\section*{Residual oxidation after the lamps are switched off}

\subsection*{Question}

A silicon wafer of thickness $0.775$ mm is oxidised in steam at $950\,^{\circ}\mathrm{C}$ in a lamp-heated chamber. At the end of the step the lamps are switched off. The wafer then cools by radiation from both faces to cold walls, and each face has total emissivity $0.7$. The steam stays on, so the oxide goes on growing while the wafer cools.

How many extra seconds at the initial temperature is this growth worth? How does the answer depend on the wafer and on the activation energy of the oxidation, and by how much must the step be shortened to hit a target thickness?

\subsection*{Answer}

Let $T_0$ be the absolute temperature at which the lamps go off, and let $E$ be the activation energy of the growth rate. To leading order in $kT_0/E$, the cooling is worth the equivalent time
\begin{equation}
t_{\mathrm{eq}}\simeq\frac{k\rho c h}{2\varepsilon\sigma E T_0^2}
\label{result}
\end{equation}
at $T_0$. Here $k$ is the Boltzmann constant, $\sigma$ the Stefan--Boltzmann constant, $h$ the wafer thickness, $\rho$ its density, $c$ its specific heat per unit mass and $\varepsilon$ the total hemispherical emissivity of each face. The step must be shortened by $t_{\mathrm{eq}}$. The derivation below also gives the full value of $t_{\mathrm{eq}}$ within the same model, of which \eqref{result} is the first term.

\subsubsection*{Premises}

\textbf{Growth.} The oxide thickness $x$ obeys
\begin{equation}
\frac{dx}{dt}=K(T)\,g(x),\qquad K(T)=K_0\exp\left(-\frac{E}{kT}\right),
\label{growth}
\end{equation}
with constants $K_0>0$ and $E>0$. The function $g$ is positive and continuous for $x>0$, and $1/g$ is integrable down to the starting thickness. Linear growth has $g=1$. Parabolic growth has $g=1/(2x)$, with $K$ as the parabolic rate constant. The oxidant pressure at the wafer stays constant during cooling, so $K_0$ keeps its value. The rate follows the momentary temperature without delay.

\textbf{Wafer.} The wafer has one temperature $T(t)$ throughout. The quantities $\rho$, $c$ and $\varepsilon$ are constant; a later section relaxes this. The heat capacity of the oxide and the area of the rim are left out.

\textbf{Heat loss.} The lamps go off at $t=0$ and deliver no heat afterwards. Heat leaves by radiation from the two faces alone, and the cold walls return no radiation to the wafer. Heat exchange with the gas and the heat of reaction are set to zero.

\subsubsection*{Step 1: what the equivalent time means}

Let $x_0$ be the thickness at $t=0$ and $x_f$ the thickness after complete cooling. Separating the variables in \eqref{growth} gives
\begin{equation}
\int_{x_0}^{x_f}\frac{dx}{g(x)}=\int_0^\infty K(T(t))\,dt .
\label{separated}
\end{equation}
If the wafer were instead held at $T_0$ for a time $t_{\mathrm{eq}}$, the right-hand side would be $K(T_0)\,t_{\mathrm{eq}}$. The left-hand side increases strictly with $x_f$, because $1/g$ is positive. The two histories therefore end at the same thickness if and only if their right-hand sides agree:
\begin{equation}
t_{\mathrm{eq}}=\int_0^\infty\frac{K(T(t))}{K(T_0)}\,dt
=\int_0^\infty\exp\left[-\frac{E}{k}\left(\frac1{T(t)}-\frac1{T_0}\right)\right]dt .
\label{definition}
\end{equation}
Neither $g$ nor $x_0$ appears in this expression. Under premise \eqref{growth}, the equivalent time is the same for a thin and a thick oxide, although the added thickness may differ.

This also settles the correction to the step. Suppose the target thickness would be reached by holding the wafer at $T_0$ for a time $t_*$ with no growth afterwards. A hold of length $t_s$ followed by cooling contributes $K(T_0)(t_s+t_{\mathrm{eq}})$ to the integrated rate. Equating this to $K(T_0)t_*$ gives
\begin{equation}
t_s=t_*-t_{\mathrm{eq}},
\label{shorten}
\end{equation}
which requires $t_*\ge t_{\mathrm{eq}}$.

\subsubsection*{Step 2: the cooling curve}

Let each face have area $S$. The wafer has heat capacity $\rho c h S$, and its two faces together radiate the power $2S\varepsilon\sigma T^4$. Energy conservation reads
\begin{equation}
\rho c h S\,\frac{dT}{dt}=-2S\varepsilon\sigma T^4 .
\end{equation}
The area cancels. With the abbreviation
\begin{equation}
C=\frac{\rho c h}{2\varepsilon\sigma}
\end{equation}
the cooling law becomes
\begin{equation}
\frac{dT}{dt}=-\frac{T^4}{C}.
\label{cooling}
\end{equation}
Since $d(T^{-3})/dt=-3T^{-4}\,dT/dt=3/C$, integration from $T(0)=T_0$ gives
\begin{equation}
T(t)=T_0\left(1+\frac{3t}{\tau_R}\right)^{-1/3},\qquad
\tau_R=\frac{C}{T_0^3}.
\label{curve}
\end{equation}
The time $\tau_R$ is $T_0$ divided by the initial cooling speed $T_0^4/C$. It measures how long the wafer takes to cool substantially. The growth rate has a shorter time scale when $kT_0/E$ is small, as the next step shows.

\subsubsection*{Step 3: the integral over the cooling}

The exponent in \eqref{definition} is linear in $1/T$, so it is a convenient integration variable. Define
\begin{equation}
s=\frac{E}{k}\left(\frac1T-\frac1{T_0}\right),\qquad
\theta=\frac{kT_0}{E}.
\end{equation}
As $T$ falls from $T_0$ to zero, $s$ rises from zero to infinity. Solving for the temperature gives
\begin{equation}
\frac1T=\frac{1+\theta s}{T_0}.
\label{temperature}
\end{equation}

From \eqref{cooling}, $dt=-C\,T^{-4}dT$. Because $d(1/T)=-T^{-2}dT$, this equals
\begin{equation}
dt=\frac{C}{T^2}\,d\left(\frac1T\right).
\end{equation}
Inserting \eqref{temperature} and $d(1/T)=(k/E)\,ds$ yields
\begin{equation}
dt=\tau_1(1+\theta s)^2\,ds,\qquad
\tau_1=\frac{Ck}{ET_0^2}=\theta\,\tau_R .
\label{dt}
\end{equation}
The growth factor in \eqref{definition} is now $e^{-s}$, so
\begin{equation}
t_{\mathrm{eq}}=\tau_1\int_0^\infty(1+\theta s)^2e^{-s}\,ds .
\label{integral}
\end{equation}
Expand the square and use $\int_0^\infty s^n e^{-s}ds=n!$ for $n=0,1,2$. The three terms contribute $1$, $2\theta$ and $2\theta^2$. Hence
\begin{equation}
t_{\mathrm{eq}}=\frac{k\rho c h}{2\varepsilon\sigma E T_0^2}
\left[1+\frac{2kT_0}{E}+2\left(\frac{kT_0}{E}\right)^2\right].
\label{full}
\end{equation}
No expansion in $\theta$ was needed: \eqref{full} holds for every positive $\theta$ under the stated premises.

\subsubsection*{Step 4: the leading term and its meaning}

Let $\theta\to0$ at fixed $T_0$ and $C$, that is, let $E$ become large compared with $kT_0$. The bracket in \eqref{full} tends to one, which proves \eqref{result}. The full value exceeds the leading term by the fraction $2\theta+2\theta^2$. The leading term is thus a lower bound on the equivalent time of this model.

The same term follows from two local rates. At $T_0$ the logarithm of the growth constant changes with temperature as
\begin{equation}
\left.\frac{d\ln K}{dT}\right|_{T_0}=\frac{E}{kT_0^2}.
\end{equation}
To first order, a temperature drop of $kT_0^2/E$ therefore reduces the growth constant by a factor $e$. At the initial cooling speed $T_0^4/C$ this drop takes
\begin{equation}
\frac{kT_0^2/E}{T_0^4/C}=\frac{kC}{ET_0^2}=\tau_1 .
\end{equation}
An exponential decay with time constant $\tau_1$ has area $\tau_1$, in agreement with the leading term.

The leading equivalent time is proportional to $h$ and inversely proportional to $\varepsilon$ and $E$. It falls as $T_0^{-2}$, because it is the temperature drop $kT_0^2/E$, which rises as $T_0^2$, divided by the initial cooling speed, which rises as $T_0^4$. The added thickness can nevertheless rise with $T_0$. For linear growth it is proportional to $K(T_0)\tau_1$, and
\begin{equation}
\frac{d\ln[K(T_0)\tau_1]}{d\ln T_0}=\frac{E}{kT_0}-2 .
\label{scaling}
\end{equation}
This is positive for $kT_0<E/2$. In that range, a hotter start leaves a shorter equivalent time but a thicker residual oxide, to leading order.

\subsubsection*{If the heat capacity and emissivity vary with temperature}

Let $\rho c$ and $\varepsilon$ depend on temperature, so that $C$ becomes a function $C(T)$. Repeating Step 3 gives
\begin{equation}
t_{\mathrm{eq}}=\frac{kC(T_0)}{ET_0^2}
\int_0^\infty\frac{C(T)}{C(T_0)}(1+\theta s)^2e^{-s}\,ds,
\qquad T=\frac{T_0}{1+\theta s}.
\end{equation}
Assume that $C(T)$ is continuous at $T_0$ and that $C(T)/C(T_0)$ is bounded by a constant $M$ for $0<T\le T_0$. For each fixed $s$, the temperature tends to $T_0$ as $\theta\to0$, so the integrand tends to $e^{-s}$. For $\theta\le1$ its magnitude is at most $M(1+s)^2e^{-s}$, which is integrable. By the dominated convergence theorem the integral tends to one.

The leading result \eqref{result} therefore survives, with $\rho c$ and $\varepsilon$ taken at $T_0$. The correction terms in \eqref{full} do depend on the assumption of constant $C$.

\subsubsection*{If the steam is removed during cooling}

Suppose that the oxidant disappears abruptly when the wafer reaches a temperature $T_1<T_0$. The integral in \eqref{integral} then stops at
\begin{equation}
s_1=\frac1\theta\left(\frac{T_0}{T_1}-1\right).
\end{equation}
The omitted part follows from repeated integration by parts:
\begin{equation}
\Delta t=\tau_1e^{-s_1}\left[(1+\theta s_1)^2+2\theta(1+\theta s_1)+2\theta^2\right].
\label{tail}
\end{equation}
The equivalent time is reduced from $t_{\mathrm{eq}}$ to $t_{\mathrm{eq}}-\Delta t$. Integrating \eqref{dt} without the growth factor gives the delay between switching off the lamps and reaching $T_1$:
\begin{equation}
t_1=\tau_1\left(s_1+\theta s_1^2+\frac{\theta^2s_1^3}{3}\right)
=\frac{\tau_R}{3}\left[\left(\frac{T_0}{T_1}\right)^3-1\right].
\label{delay}
\end{equation}
At fixed $s_1$ and to leading order in $\theta$, the delay is $t_1\simeq\tau_1s_1$ and the remaining equivalent time is $\tau_1(1-e^{-s_1})$. Removing the steam after a delay $t_1$ thus leaves
\begin{equation}
t_{\mathrm{eq}}(t_1)\simeq\tau_1\left(1-e^{-t_1/\tau_1}\right).
\end{equation}
To leading order, more than half of the equivalent time is suppressed if the steam is gone before $t_1=\tau_1\ln2$.

\subsubsection*{If linear and parabolic growth have different activation energies}

The linear--parabolic law has the rate
\begin{equation}
r(x,T)=\left[\frac1{L(T)}+\frac{2x}{P(T)}\right]^{-1},
\end{equation}
where $L$ is the linear and $P$ the parabolic rate constant. Let their activation energies be $E_L$ and $E_P$, with $E_L\ge E_P>0$. If these energies differ, the rate does not factor as in \eqref{growth}, and $t_{\mathrm{eq}}$ can depend on the starting thickness. It can still be bounded.

Write $L(T)=L(T_0)\phi_L(T)$ and $P(T)=P(T_0)\phi_P(T)$, with
\begin{equation}
\phi_j(T)=\exp\left[-\frac{E_j}{k}\left(\frac1T-\frac1{T_0}\right)\right],\qquad j=L,P .
\end{equation}
For $T\le T_0$ one has $\phi_L\le\phi_P\le1$. Replacing both factors by the smaller one cannot raise the rate, and replacing both by the larger one cannot lower it. Therefore
\begin{equation}
\phi_L(T)\,r(x,T_0)\le r(x,T)\le\phi_P(T)\,r(x,T_0).
\end{equation}
Along the actual growth curve, $dx/dt=r(x,T)$. Dividing by $r(x,T_0)$ and integrating over the cooling turns the middle term into
\begin{equation}
\int_{x_0}^{x_f}\frac{dx}{r(x,T_0)},
\end{equation}
which is the time needed at $T_0$ to grow from $x_0$ to $x_f$. This is the equivalent time by definition. The outer terms are integrals of the form \eqref{definition}, so
\begin{equation}
t_{\mathrm{eq}}(E_L)\le t_{\mathrm{eq}}\le t_{\mathrm{eq}}(E_P),
\label{bounds}
\end{equation}
where both bounds are evaluated with \eqref{full}.

\subsubsection*{Numerical illustration: steam oxidation}

Take the wafer of the question, with $h=0.775$ mm, $\varepsilon=0.7$ and $T_0=(950+273.15)\ \mathrm{K}=1223.15$ K. The following are assumed parameters of a model silicon wafer: density $\rho=2300\ \mathrm{kg\,m^{-3}}$ and specific heat $c=900\ \mathrm{J\,kg^{-1}K^{-1}}$. For the steam process, assume linear growth with activation energy $E=2$ eV and a growth rate of $0.2$ nm/s at $T_0$. The results below belong to this model.

The initial cooling speed is
\begin{equation}
\frac{2\varepsilon\sigma T_0^4}{\rho c h}=111\ \mathrm{K/s},
\end{equation}
and the expansion parameter is $\theta=0.0527$. The leading result \eqref{result} gives
\begin{equation}
\tau_1=0.582\ \mathrm{s}.
\end{equation}
The bracket in \eqref{full} raises this by $11.1$ per cent, to
\begin{equation}
t_{\mathrm{eq}}=0.647\ \mathrm{s}.
\end{equation}
By \eqref{shorten}, this is the time by which the hold must be shortened. Without the correction, the residual oxide has thickness
\begin{equation}
\Delta x=0.2\ \mathrm{nm/s}\times t_{\mathrm{eq}}=0.129\ \mathrm{nm}.
\end{equation}

If the steam is removed when the wafer reaches $800\,^{\circ}\mathrm{C}$, equation \eqref{delay} puts that moment $1.77$ s after the lamps go off. Equation \eqref{tail} then gives a saving of $9.04$ per cent of the residual growth.

For a thicker oxide in the linear--parabolic regime, keep $E_L=2$ eV and assume $E_P=0.8$ eV. With steam present throughout the cooling, \eqref{bounds} places the equivalent time between $0.647$ s and $1.89$ s, whatever the starting thickness.

Step 4 is illustrated here for the model wafer by plotting the full equivalent time \eqref{full} and its leading term \eqref{result} against the activation energy $E$, with $h=0.775$ mm, $\varepsilon=0.7$, $T_0=1223.15$ K, $\rho=2300\ \mathrm{kg\,m^{-3}}$ and $c=900\ \mathrm{J\,kg^{-1}K^{-1}}$ held fixed. Both times fall as $E$ rises. The leading term lies below the full value throughout, and the gap between them narrows towards large $E$.

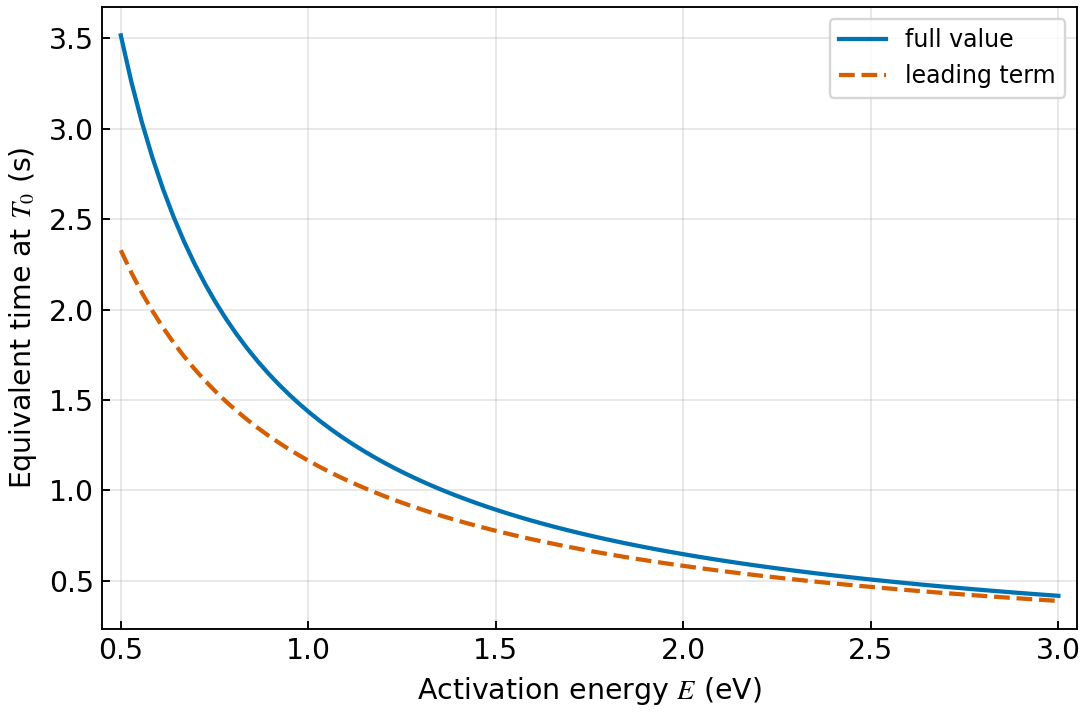

